# Phillips–Kleinman pseudo-orbitals: limits and scaling of the core cancellation

## The equation and its freedom

**Student:** A valence orbital has to be orthogonal to the core. If I drop that condition, what keeps the electron out of the 1s level?

**Lecturer:** A term in the Hamiltonian, which we can derive. Take a Hermitian one-electron operator $H=T+V$ without spin, where $T$ is the kinetic energy and $V$ is local and vanishes at infinity. Its real orthonormal eigenfunctions include core orbitals $|c\rangle$ with energies $E_c$ and a valence orbital $\psi_v$ with $E_c<E_v<0$. Define a pseudo-orbital $\chi$ by

$$\psi_v=\chi-\sum_c|c\rangle\langle c|\chi\rangle .$$

Insert this in $(H-E_v)\psi_v=0$ and use $H|c\rangle=E_c|c\rangle$. The result is the Phillips–Kleinman equation,

$$\Big[H+\sum_c(E_v-E_c)|c\rangle\langle c|\Big]\chi=E_v\chi .\tag{1}$$

The added operator is repulsive, and it lifts each core level to $E_v$.

**Student:** Then the core levels are degenerate with the valence level, and (1) fails to determine $\chi$. Any combination $\chi=\psi_v+\sum_c a_c|c\rangle$ solves it.

**Lecturer:** It does, and the admixtures $a_c=\langle c|\chi\rangle$ are our first parameters. Keep $\psi_v$ normalised and put $A=\sum_c a_c^2$, so that $\langle\chi|\chi\rangle=1+A$. The orthogonalisation hole is

$$h=\frac{\sum_c|\langle c|\chi\rangle|^2}{\langle\chi|\chi\rangle}=\frac{A}{1+A}.\tag{2}$$

If $\chi$ is instead scaled to unit norm, its valence part has $\langle\psi_v|\psi_v\rangle=1-\sum_c|\langle c|\chi\rangle|^2=1-h$. For small admixture $h=A-A^2+\dots$, and for large admixture $h=1-1/A+\dots$. The crossover lies at $A=1$, where half the weight of $\chi$ is core.

**Student:** If I can give $h$ any value from zero up to one, why should I care about it?

**Lecturer:** It measures the sensitivity to the energy inside the operator. Put a guess $E_0$ in place of $E_v$ in the sum in (1). The core levels then sit at $E_0$, and the expectation value in the normalised $\chi$ is $E_v+h(E_0-E_v)$. A fraction $h$ of the error in the guess passes into the result.

## Fixing the admixture

**Student:** An arbitrary quantity has no scaling law. You need a rule for the $a_c$.

**Lecturer:** Choose the $\chi$ that minimises $K=\langle\chi|T-E_v|\chi\rangle$, which penalises both gradients and added norm. Let $\mathsf T$ be the matrix of $T$ among the core orbitals, and let $t_c=\langle c|T|\psi_v\rangle$. Since $\langle c|H|\psi_v\rangle=0$, we also have $t_c=-\langle c|V|\psi_v\rangle$. Then

$$K=K_0+2\,\mathbf a\cdot\mathbf t+\mathbf a\cdot(\mathsf T-E_v)\,\mathbf a,\qquad K_0=-\langle\psi_v|V|\psi_v\rangle .$$

Because $E_v<0$, the matrix $\mathsf T-E_v$ is positive definite, and there is a single minimum:

$$\mathbf a=-(\mathsf T-E_v)^{-1}\mathbf t .\tag{3}$$

This condition says that $\langle c|T|\chi\rangle=E_va_c$. Subtract it from $\langle c|H|\chi\rangle=E_ca_c$ to get $\langle c|V|\chi\rangle=(E_c-E_v)a_c$. The repulsive term in (1) can therefore be written through $V$, which gives the Austin form:

$$(T+V_{\rm ps})\chi=E_v\chi,\qquad V_{\rm ps}\chi=V\chi-\sum_c|c\rangle\langle c|V\chi\rangle .\tag{4}$$

That is the cancellation theorem: the part of $V\chi$ that can be expanded in core orbitals is removed.

**Student:** But $V_{\rm ps}$ is not Hermitian. The core levels could have reappeared below $E_v$.

**Lecturer:** Let $P=\sum_c|c\rangle\langle c|$ and $Q=1-P$, so that the operator in (4) is $T+QV$. Its block $Q(T+QV)P=QHP$ vanishes, so it is block triangular. One diagonal block is $QHQ$, which holds the original spectrum without the core. The other is $PTP$, whose eigenvalues are positive. The core levels have moved above zero.

**Student:** Then give me a number for how much is cancelled.

**Lecturer:** By (4), $\langle\chi|V_{\rm ps}\chi\rangle=-K$, and at the minimum $K=K_0+\mathbf a\cdot\mathbf t$. Define the cancelled fraction

$$C=1-\frac{\langle\chi|V_{\rm ps}\chi\rangle}{\langle\psi_v|V|\psi_v\rangle}=\frac{\mathbf t\cdot(\mathsf T-E_v)^{-1}\mathbf t}{K_0}.\tag{5}$$

The numerator on the right is non-negative and $K$ is positive, so $0\le C<1$. The kinetic energy falls from $E_v+K_0$ in $\psi_v$ to $E_v+(1-h)(1-C)K_0$ in the normalised $\chi$. From here on, $h$ and $C$ refer to the choice (3).

## Dimensional analysis

**Student:** A larger nuclear charge shrinks the core, so I expect it to shrink the hole.

**Lecturer:** Test that on a model. Assume a fixed nucleus of charge $Z$, screened by $N$ core electrons over a length $d$:

$$V(r)=-\frac{E_ha_B}{r}\left(Z-N+Ne^{-r/d}\right).$$

Planck's constant, the electron mass and the Coulomb coupling enter through the Bohr radius $a_B$ and the hartree $E_h$. Measure distance by $\rho=Zr/a_B$ and energy in units of $Z^2E_h$. Then

$$H=-\tfrac12\nabla^2-\frac{\eta}{\rho}-\frac{f}{\rho}e^{-\rho/D},\qquad f=\frac NZ,\quad \eta=1-f,\quad D=\frac{Zd}{a_B}.\tag{6}$$

The dimensionless $h$ and $C$ are thus functions of $f$, $D$ and the quantum numbers $n$ and $l$. At fixed $f$ and $D$, a larger $Z$ shrinks core and valence orbitals together and leaves the hole unchanged.

We take the core $1s^22s^22p^6$. Orthogonality of the spherical harmonics leaves two terms in the core sum for a valence s orbital, 1s and 2s. For a valence p orbital it leaves one, the 2p orbital of the same orientation.

## The bare Coulomb limit

**Student:** Start with $f=0$. There 3s and 3p are degenerate, so they should have equal holes.

**Lecturer:** They have different cores. At $f=0$ the energies are $-1/(2n^2)$. The virial theorem gives $K_0=1/n^2$ and diagonal kinetic elements $1/(2n^2)$, and the off-diagonal elements of $T$ equal those of $1/\rho$. Take the hydrogenic radial functions $R$ positive near the origin. For 3s,

$$\mathsf T=\begin{pmatrix}1/2&4\sqrt2/27\\4\sqrt2/27&1/8\end{pmatrix},$$

with $t_{1s}$ = 0.108 and $t_{2s}$ = 0.0721. Equation (3) gives $a_{1s}$ = −0.0787 and $a_{2s}$ = −0.308, so that $h_s$ = 0.0918 and $C_s$ = 0.277.

For 3p the two functions are

$$R_{2p}=\frac{\rho\,e^{-\rho/2}}{\sqrt{24}},\qquad R_{3p}=\frac{16}{27}\Big(1-\frac\rho6\Big)\frac{\rho\,e^{-\rho/3}}{\sqrt{24}} .$$

Here $t$ = 0.0614, and the denominator in (3) is $1/8+1/18=13/72$. Hence $a$ = −0.340, $h_p$ = 0.104 and $C_p$ = 0.188. The p orbital has the larger hole, and the s orbital has the larger cancellation.

**Student:** At least the pseudo-orbital has lost its radial node.

**Lecturer:** Check it. The radial part is

$$\chi_p=R_{2p}\,g(\rho),\qquad g(\rho)=\frac{16}{27}\Big(1-\frac\rho6\Big)e^{\rho/6}+a .$$

The function $g$ falls monotonically from $16/27+a$ to $-\infty$. There is one node for $a>-16/27$ and none for $a\le-16/27$. Our value leaves a node at $\rho$ = 4.32. Removing it takes a hole of at least 0.260, so the minimum of $K$ and the absence of nodes are different conditions.

## Small and large distances

**Student:** Surely the theorem means that the $-1/\rho$ singularity is gone.

**Lecturer:** Divide (4) by $\chi_p$. With $E_v-E_c=5/72$, the equivalent local potential is

$$\frac{V_{\rm ps}\chi_p}{\chi_p}=-\frac1\rho+\frac{5}{72}\,\frac{a}{g(\rho)} .$$

Its two limits are

$$-\frac1\rho+\frac5{72}\,\frac{a}{a+16/27}\quad(\rho\to0),\qquad -\frac1\rho\Big[1+\frac{45}{64}\,a\,e^{-\rho/6}\Big]\quad(\rho\to\infty).$$

Far out, the negative $a$ weakens the attraction by an exponentially small amount. Near the nucleus the correction is a finite constant, −0.0937, and the singularity survives. The pole at the node of $g$ separates the two regimes.

The singularity survives in the s channel too. A finite sum of core orbitals behaves as $\rho^l$, so it cannot cancel the $\rho^{l-1}$ behaviour of $V\chi$. What falls is the amplitude on which the singularity acts: at the origin $\chi/\psi_v$ tends to 0.0252 for 3s and to 0.426 for 3p.

The tall peak of the 3s orbital at the nucleus is almost absent from its pseudo-orbital, as you can see in the plot of the radial functions at $f=0$, with $\psi_v$ normalised and the admixtures taken from (3). The inner lobe of 3p shrinks but survives, and its node moves inward from $\rho=6$ to $\rho$ = 4.32. Far outside the core, each $\chi$ approaches its valence orbital.

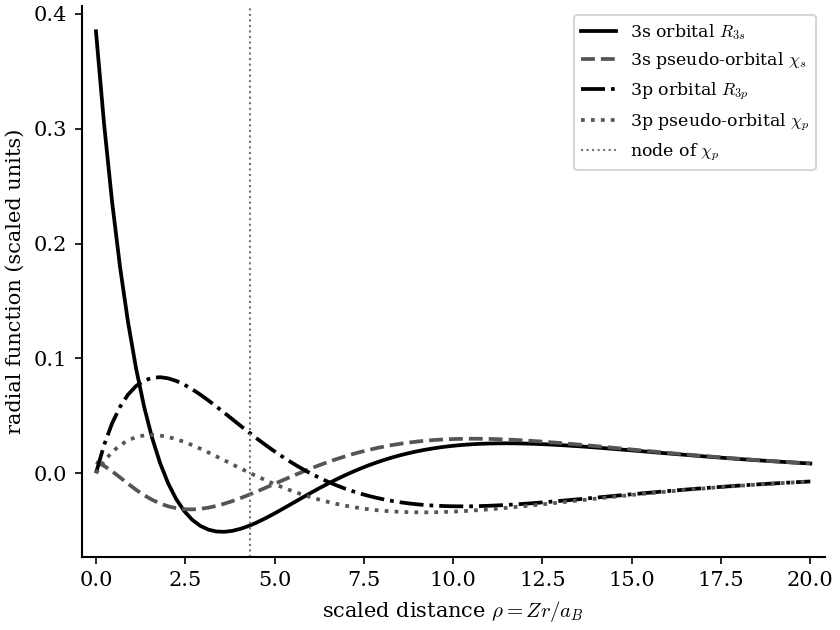

## High excitation

**Student:** Then let me separate the scales by exciting the electron. A distant electron should see a better cancellation.

**Lecturer:** Keep $f=0$ and the 2p core, and take the valence function

$$R_{np}=\frac{4\rho\,e^{-\rho/n}L^3_{n-2}(2\rho/n)}{n^3\sqrt{n(n^2-1)}},$$

where $L$ is an associated Laguerre polynomial. The element $t=\int R_{2p}R_{np}\,\rho\,d\rho$ follows from the Laplace transform

$$\int_0^\infty\rho^3e^{-b\rho}L^3_k(\kappa\rho)\,d\rho=\frac{(k+3)!}{k!}\,\frac{(b-\kappa)^k}{b^{k+4}}$$

with $k=n-2$, $b=1/2+1/n$ and $\kappa=2/n$. This gives

$$t^2=\frac{2^9}{3}\,\frac{n^3(n^2-1)}{(n^2-4)^4}\Big(\frac{n-2}{n+2}\Big)^{2n},\qquad a=-\frac{8t}{1+4/n^2}.$$

For large $n$ the rational factor is $n^{-3}(1+15/n^2+\dots)$, and the power is $e^{-8}[1-32/(3n^2)+\dots]$. Collecting terms in (2) and (5),

$$h_p=\frac{2^{15}}{3e^8n^3}\Big[1-\frac{11}{3n^2}+\dots\Big],\qquad C_p=\frac{2^{12}}{3e^8n}\Big[1+\frac1{3n^2}+\dots\Big].$$

The prefactors of $n^{-3}$ and $n^{-1}$ are 3.66 and 0.458. The crossover in the denominator of $a$ lies at $n=2$, where the binding energy equals the core kinetic energy, so the valence levels lie on its large-$n$ side.

**Student:** So the cancelled fraction goes down as the scales separate?

**Lecturer:** Yes. The numerator of (5) falls as $n^{-3}$, while the whole potential energy $K_0$ falls as $n^{-2}$. The core removes a shrinking share of it.

## Short and long screening lengths

**Student:** You still have 3s and 3p degenerate. What does screening do?

**Lecturer:** Write (6) as the bare problem plus $f(1-e^{-\rho/D})/\rho$, and work to first order in $f$. With $q=3/(2D)$, the averages of $e^{-\rho/D}/\rho$ are

$$\frac{1+6q^2+3q^4}{9(1+q)^6}\quad(3s),\qquad\frac{1+4q^2}{9(1+q)^6}\quad(3p).$$

The average of $1/\rho$ is the same in both states, so the splitting is

$$\Delta=E_{3p}-E_{3s}=f\,\frac{q^2(2+3q^2)}{9(1+q)^6}.\tag{7}$$

It is positive, so 3s lies lower. Its limits are

$$\Delta=\frac{4fD^2}{27}(1-4D+\dots)\quad(D\ll1),\qquad\Delta=\frac{f}{2D^2}\Big(1-\frac9D+\dots\Big)\quad(D\gg9).$$

Setting the derivative of (7) to zero gives $(3q-2)^3=10$. The maximum between the two regimes thus lies at $D$ = 1.08.

**Student:** The splitting vanishes at both ends. Does the hole return to its bare value at both ends too?

**Lecturer:** It does, for fixed $f<1$. For large $D$ the perturbation is $f/D-f\rho/(2D^2)+\dots$. Its leading term is a constant, which leaves the orbitals, $\mathsf T$ and $\mathbf t$ unchanged and raises $E_v$ by $f/D$. The 3p denominator in (3) becomes $13/72-f/D$, so

$$a=a_{\rm bare}\Big[1+\frac{72f}{13D}+O(D^{-2})\Big].\tag{8}$$

The hole approaches its bare value from above. The expansion requires $D$ to be large compared with the mean 3p radius, $25/2$.

For $D\ll1$ the exponential is a contact term acting on Coulomb orbitals of charge $\eta$. Rescaling the length turns these into the bare orbitals, so $h$ and $C$ again take their bare values. Each orbital starts as $\eta^{l+3/2}\rho^l$, and the matrix elements of the contact term are of order

$$f\eta^{2l+3}\int_0^\infty\rho^{2l+1}e^{-\rho/D}d\rho=(2l+1)!\,f\eta^{2l+3}D^{2l+2}.$$

Divide by the level spacing, which is of order $\eta^2$. The relative corrections are of order $f\eta D^2$ for s and $f\eta^3D^4$ for p.

## A compact core and a weak tail

**Student:** None of these limits has a tight core inside a loose $n=3$ shell.

**Lecturer:** That is the limit $\eta\to0$ at fixed $D$. Suppose that the short-range part of (6) by itself binds 1s, 2s and 2p, and has no further bound or zero-energy state in these channels. The core orbitals and $\mathsf T$ then tend to finite limits.

The valence orbital is held by the tail $-\eta/\rho$ and spreads over a length of order $1/\eta$. Outside the core it tends to the lowest Coulomb orbital of its angular momentum,

$$R_v\simeq B\rho^le^{-\eta\rho/(l+1)},\qquad B^2=\frac{[2\eta/(l+1)]^{2l+3}}{(2l+2)!},$$

with $K_0\simeq\eta^2/(l+1)^2$ and $E_v\simeq-K_0/2$. Inside the core it is $B$ times a zero-energy solution whose shape no longer depends on $\eta$. Hence $\mathbf t$ and $\mathbf a$ are proportional to $B$, and (2) and (5) give the leading powers

$$h\propto\eta^{2l+3},\qquad C\propto\eta^{2l+1}.\tag{9}$$

The 3s hole vanishes as $\eta^3$ and the 3p hole as $\eta^5$, so their ratio $h_p/h_s$ goes as $\eta^2$. The cancelled fractions vanish as $\eta$ and $\eta^3$. The argument needs the core radius $\rho_c$ to be small compared with $1/\eta$.

## Numbers for Na and Si³⁺

**Student:** Sodium has $\eta=1/11$. That looks small enough for (9).

**Lecturer:** Compute it, together with Si³⁺, which has the same 10 core electrons. The nuclear charges are 11 and 14, so $\eta$ is 0.0909 and 0.286. Assume $D$ = 5 for both, which means $d$ = 0.241 Å for Na and 0.189 Å for Si³⁺. The results belong to this model.

Diagonalise (6) in the normalised radial functions $\rho^le^{-\lambda\rho}L_k^{2l+2}(2\lambda\rho)$, with $\lambda=1/5$ and $k=0,\dots,23$. At $\eta=0$ these matrices have two negative s levels and one negative p level, as the premise of (9) requires. For the two model systems, (2), (3) and (5) give:

| Model orbital | $E_v$ (eV) | $h$ | $C$ | Kinetic energy of $\psi_v$ (eV) | Kinetic energy of normalised $\chi$ (eV) |
|---|---|---|---|---|---|
| Na 3s | −5.47 | 0.0500 | 0.511 | 10.7 | 2.03 |
| Na 3p | −3.20 | 0.0103 | 0.274 | 5.14 | 2.79 |
| Si³⁺ 3s | −50.7 | 0.105 | 0.433 | 79.7 | 15.5 |
| Si³⁺ 3p | −41.8 | 0.0696 | 0.327 | 68.8 | 27.4 |

Both holes are smaller in Na than in Si³⁺. In Na the ratio $h_p/h_s$ is 0.206, against 1.13 in the bare limit. The order of the two holes has reversed, in the direction that (9) requires.

**Student:** Both Na holes are below a twentieth. How can so little admixture change the kinetic energy that much?

**Lecturer:** With one core orbital, (3) and (5) give $C=A(\mathsf T-E_v)/K_0$. The admixture is weighted by a core energy divided by a valence energy. For Na 3p these are $\mathsf T-E_v$ = 219 eV and $K_0$ = 8.34 eV, so $C$ is 26.3 times $A$.

**Student:** And is the sodium model in any of your asymptotic regimes?

**Lecturer:** It lies between them. The assumed $D$ is above one and below $25/2$, outside the ranges of both the contact expansion and (8). The first-order formula (7) would give a splitting of 14.1 eV, against 2.27 eV from the diagonalisation, so $f$ cannot be treated as small.

For (9), take $\rho_c$ as the mean 2s radius, which is 7.99. Then $\eta\rho_c$ = 0.726, which is of order one. The slopes of $\ln h$ against $\ln\eta$ between Na and Si³⁺ are 0.65 for 3s and 1.7 for 3p, below the limiting values 3 and 5.

Now take the cancelled fraction. At this $D$, $C_s$ tends to zero as $\eta\to0$ and equals 0.277 at $\eta=1$, while the Na value, 0.511, exceeds both. The 3s cancellation therefore has its maximum at an intermediate $\eta$, between the compact-core limit and the bare Coulomb limit.